\section*{Strong subadditivity from monotonicity of relative entropy}

\textbf{Student:} Three systems $A$, $B$, $C$ overlap in the pairs $AB$ and $BC$. What constrains their entropies, and from which premises?

\textbf{Lecturer:} Write $S_X=-\operatorname{tr}\rho_X\ln\rho_X$ for the entropy of the marginal $\rho_X$, with natural logarithms, so entropies are in nats. We shall derive
\begin{equation}
S_{ABC}+S_B\le S_{AB}+S_{BC},\qquad S_A+S_C\le S_{AB}+S_{BC}.
\label{goal}
\end{equation}
Start with finite dimensions and density matrices of full rank. The relative entropy is
\begin{equation}
D(\rho\|\sigma)=\operatorname{tr}\rho(\ln\rho-\ln\sigma).
\label{D}
\end{equation}
The premise is Lieb's concavity theorem: for $0<s<1$ and any fixed matrix $K$, the function $\operatorname{tr}(K^\dagger\rho^{1-s}K\sigma^s)$ is jointly concave in the positive definite pair $(\rho,\sigma)$.

\textbf{Student:} That theorem contains powers, and your $D$ contains logarithms.

\textbf{Lecturer:} A derivative connects them. Set $K=I$ and $f_s(\rho,\sigma)=\operatorname{tr}(\rho^{1-s}\sigma^s)$. Since $\rho^{1-s}=e^{(1-s)\ln\rho}$ and $\sigma^s=e^{s\ln\sigma}$,
\begin{equation}
\left.\frac{d f_s}{ds}\right|_{s=0}
=-\operatorname{tr}\rho\ln\rho+\operatorname{tr}\rho\ln\sigma=-D(\rho\|\sigma).
\end{equation}
With $f_0=\operatorname{tr}\rho=1$ this says
\begin{equation}
D(\rho\|\sigma)=\lim_{s\to0^+}\frac{1-f_s(\rho,\sigma)}{s}.
\end{equation}
For each $s$ the quotient is jointly convex, because $f_s$ is jointly concave. A pointwise limit preserves convexity inequalities. Hence, for probabilities $p_j$,
\begin{equation}
D\Big(\sum_jp_j\rho_j\Big\|\sum_jp_j\sigma_j\Big)\le\sum_jp_jD(\rho_j\|\sigma_j).
\label{convex}
\end{equation}

\textbf{Student:} Convexity concerns mixing. Discarding a subsystem is a partial trace. Why should one control the other?

\textbf{Lecturer:} Because a suitable mixture of unitaries erases $B$. Let $d$ be the dimension of $B$, $\omega=e^{2\pi i/d}$, $Z|k\rangle=\omega^k|k\rangle$ and $X|k\rangle=|k+1\rangle$, with labels taken modulo $d$. Put $W_{ab}=X^aZ^b$ for $a,b=0,\dots,d-1$. Averaging over $b$ first gives
\begin{equation}
\frac1d\sum_b Z^b|k\rangle\langle l|Z^{-b}
=\frac1d\sum_b\omega^{b(k-l)}|k\rangle\langle l|
=\delta_{kl}|k\rangle\langle k|,
\end{equation}
and averaging over $a$ then turns $|k\rangle\langle k|$ into $I_B/d$. Expanding an operator on $AB$ as $Y=\sum_{kl}Y_{kl}\otimes|k\rangle\langle l|$, we get
\begin{equation}
\frac1{d^2}\sum_{ab}(I\otimes W_{ab})\,Y\,(I\otimes W_{ab})^\dagger
=\sum_kY_{kk}\otimes\frac{I_B}{d}=Y_A\otimes\frac{I_B}{d}.
\label{twirl}
\end{equation}
Apply this to both $\rho_{AB}$ and $\sigma_{AB}$. A common unitary leaves $D$ unchanged, so every term on the right of \eqref{convex} equals $D(\rho_{AB}\|\sigma_{AB})$:
\begin{equation}
D\Big(\rho_A\otimes\frac{I_B}{d}\Big\|\sigma_A\otimes\frac{I_B}{d}\Big)
\le D(\rho_{AB}\|\sigma_{AB}).
\end{equation}
On the left, $\ln(\rho_A\otimes I_B/d)=\ln\rho_A\otimes I_B-(\ln d)I$, and likewise for $\sigma_A$. The terms in $\ln d$ cancel, leaving monotonicity:
\begin{equation}
D(\rho_A\|\sigma_A)\le D(\rho_{AB}\|\sigma_{AB}).
\label{mono}
\end{equation}

\textbf{Student:} This compares two states, while \eqref{goal} contains one.

\textbf{Lecturer:} Build the second state from marginals of the first: compare $\rho_{ABC}$ with $\rho_A\otimes\rho_{BC}$. The logarithm of the product is a sum, so
\begin{align}
D(\rho_{ABC}\|\rho_A\otimes\rho_{BC})
&=-S_{ABC}-\operatorname{tr}\rho_A\ln\rho_A-\operatorname{tr}\rho_{BC}\ln\rho_{BC}\nonumber\\
&=S_A+S_{BC}-S_{ABC}.
\end{align}
Tracing out $C$ maps the pair to $\rho_{AB}$ and $\rho_A\otimes\rho_B$, for which
\begin{equation}
D(\rho_{AB}\|\rho_A\otimes\rho_B)=S_A+S_B-S_{AB}.
\end{equation}
Monotonicity \eqref{mono}, with $AB$ as the part kept and $C$ as the part discarded, gives
\begin{equation}
S_A+S_B-S_{AB}\le S_A+S_{BC}-S_{ABC}.
\end{equation}
Cancel $S_A$ and rearrange:
\begin{equation}
S_{ABC}+S_B\le S_{AB}+S_{BC}.
\label{ssa}
\end{equation}

\textbf{Student:} You assumed full rank. A pure state violates that.

\textbf{Lecturer:} For any $\rho$ on a space of dimension $n$, use $\rho_\epsilon=(1-\epsilon)\rho+\epsilon I/n$ with $0<\epsilon<1$. It has full rank, so \eqref{ssa} holds for it. In finite dimension the entropies are continuous, and $\epsilon\to0$ gives \eqref{ssa} for $\rho$.

\textbf{Student:} Then the second inequality in \eqref{goal} looks trivial: a part has no more entropy than the whole, so $S_A\le S_{AB}$ and $S_C\le S_{BC}$.

\textbf{Lecturer:} That premise is false. For $(|00\rangle+|11\rangle)/\sqrt2$ on $AB$, $S_{AB}=0$ but $S_A=\ln2$. Use a purification instead. Choose a system $R$ and a pure state of $ABCR$ whose marginal on $ABC$ is $\rho_{ABC}$. By the Schmidt decomposition, complementary parts of a pure state have the same nonzero eigenvalues, hence
\begin{equation}
S_{ABR}=S_C,\qquad S_{AR}=S_{BC}.
\end{equation}
Now apply \eqref{ssa} to the ordered triple $B,A,R$, with $A$ in the middle:
\begin{equation}
S_{ABR}+S_A\le S_{AB}+S_{AR}
\quad\Longrightarrow\quad
S_C+S_A\le S_{AB}+S_{BC}.
\label{second}
\end{equation}

\textbf{Student:} I want to use this for microwave modes. Their Hilbert spaces are infinite-dimensional, so your factor $I_B/d$ does not exist.

\textbf{Lecturer:} We take a limit of the final inequalities. Let the three-mode state $\rho$ have finite mean photon number, and let $P_m$ project every mode onto photon numbers up to $m$. Define
\begin{equation}
\rho_m=\frac{P_m\rho P_m}{\operatorname{tr}(P_m\rho)}
\end{equation}
for $m$ large enough that the denominator is positive. These states live in finite dimension and obey \eqref{ssa} and \eqref{second}. They converge to $\rho$ in trace norm, and so do their marginals. Since $P_m$ commutes with each number operator $N_j$,
\begin{equation}
\operatorname{tr}(\rho_mN_j)\le\frac{\operatorname{tr}(\rho N_j)}{\operatorname{tr}(P_m\rho)},
\end{equation}
so the mean photon numbers stay bounded as $m\to\infty$. For finitely many modes with total number operator $N$, $\operatorname{tr}e^{-\beta N}$ is finite for every $\beta>0$. By Wehrl's continuity theorem, entropy is then continuous in trace norm on states of bounded mean photon number. Every entropy converges, and both inequalities survive.

\textbf{Student:} Show me numbers for a Josephson circuit.

\textbf{Lecturer:} Take a lossless model circuit with modes $A,B,C$ at $f_A=4$ GHz, $f_B=6$ GHz and $f_C=8$ GHz, initially in a product of thermal states at $T=0.06$ K. Let two pump pulses act in sequence as
\begin{equation}
U_1=e^{r(a_A^\dagger a_B^\dagger-a_Aa_B)},\qquad
U_2=e^{q(a_B^\dagger a_C^\dagger-a_Ba_C)},
\end{equation}
with assumed squeezing parameters $r=0.8$ and $q=0.6$. In the frame rotating with the modes, use $x=a+a^\dagger$ and $p=-i(a-a^\dagger)$, so the vacuum variance is 1. The initial variances are
\begin{equation}
\mu_j=\coth\frac{hf_j}{2k_BT}.
\end{equation}
The first pulse maps $x_A\to c_rx_A+s_rx_B$ and $x_B\to c_rx_B+s_rx_A$, where $c_r=\cosh r$ and $s_r=\sinh r$. For $p$, the sign of $s_r$ is reversed. The second pulse does the same to $B$ and $C$ with $c_q=\cosh q$ and $s_q=\sinh q$. Define
\begin{equation}
w=s_r^2\mu_A+c_r^2\mu_B,\qquad k=c_rs_r(\mu_A+\mu_B).
\end{equation}
The final variances, equal for $x$ and $p$, are
\begin{equation}
v_A=c_r^2\mu_A+s_r^2\mu_B,\quad
v_B=c_q^2w+s_q^2\mu_C,\quad
v_C=s_q^2w+c_q^2\mu_C,
\end{equation}
and the $AB$ covariance is $u=c_qk$ for $x$ and $-u$ for $p$.

\textbf{Student:} How do variances become entropies?

\textbf{Lecturer:} By Williamson's theorem, a Gaussian unitary turns a Gaussian state into a product of thermal modes with variances $\nu_j$. A thermal mode with mean photon number $n=(\nu-1)/2$ has probabilities $n^l/(n+1)^{l+1}$ for $l=0,1,\dots$, and $\sum_l l\,n^l/(n+1)^{l+1}=n$. Its entropy is therefore
\begin{equation}
g(\nu)=\frac{\nu+1}2\ln\frac{\nu+1}2-\frac{\nu-1}2\ln\frac{\nu-1}2.
\end{equation}
Single modes give $S_j=g(v_j)$. Both pulses are unitary on $ABC$, so $S_{ABC}=g(\mu_A)+g(\mu_B)+g(\mu_C)$. The second pulse is unitary on $BC$, where it acts on uncorrelated thermal modes of variances $w$ and $\mu_C$, so $S_{BC}=g(w)+g(\mu_C)$.

For $AB$, let $V_x$ and $V_p$ be the covariance matrices of the two quadratures. Without $x$--$p$ correlations, the $\nu_j^2$ are the eigenvalues of $V_xV_p$. With $\Sigma=\operatorname{diag}(1,-1)$ we have $V_p=\Sigma V_x\Sigma$, hence $V_xV_p=(V_x\Sigma)^2$. The eigenvalues of $V_x\Sigma$ solve
\begin{equation}
\lambda^2-(v_A-v_B)\lambda-(v_Av_B-u^2)=0.
\end{equation}
Since $V_x$ is positive definite, $v_Av_B>u^2$ and the roots have opposite signs. Their moduli are
\begin{equation}
\nu_\pm=\tfrac12\left[\sqrt{(v_A+v_B)^2-4u^2}\pm(v_B-v_A)\right],
\end{equation}
and $S_{AB}=g(\nu_+)+g(\nu_-)$. Here $\nu_+=2.49$ and $\nu_-=1.07$. The entropies in nats are
\begin{center}
\begin{tabular}{cccccc}
$S_A$ & $S_B$ & $S_C$ & $S_{AB}$ & $S_{BC}$ & $S_{ABC}$\\ \hline
1.293 & 1.724 & 1.193 & 1.344 & 1.278 & 0.238
\end{tabular}
\end{center}

\textbf{Student:} So $S_B$ exceeds $S_{ABC}$. Does the first inequality survive that?

\textbf{Lecturer:} Yes. Add the entries before rounding:
\begin{align}
S_{ABC}+S_B&=1.962\;\le\;2.623=S_{AB}+S_{BC},\\
S_A+S_C&=2.485\;\le\;2.623=S_{AB}+S_{BC}.
\end{align}
The right side exceeds the left by 0.661 nats in the first line and by 0.137 nats in the second.

$q$, the squeezing parameter of the second pulse, is varied in the plot of these two differences, with $r=0.8$, $T=0.06$ K and the three mode frequencies held fixed. Without the second pulse the first inequality is an equality, and its margin grows with $q$. The margin of the second shrinks but stays positive over the plotted range, so the curves cross and the second inequality becomes the tighter one.

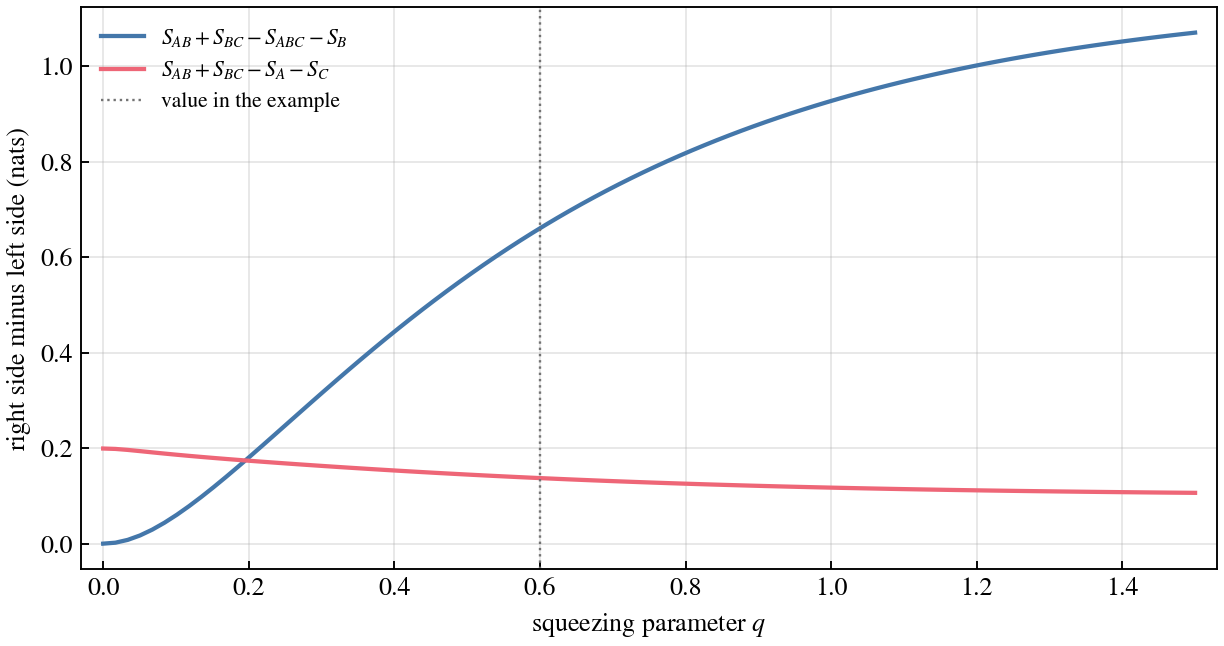

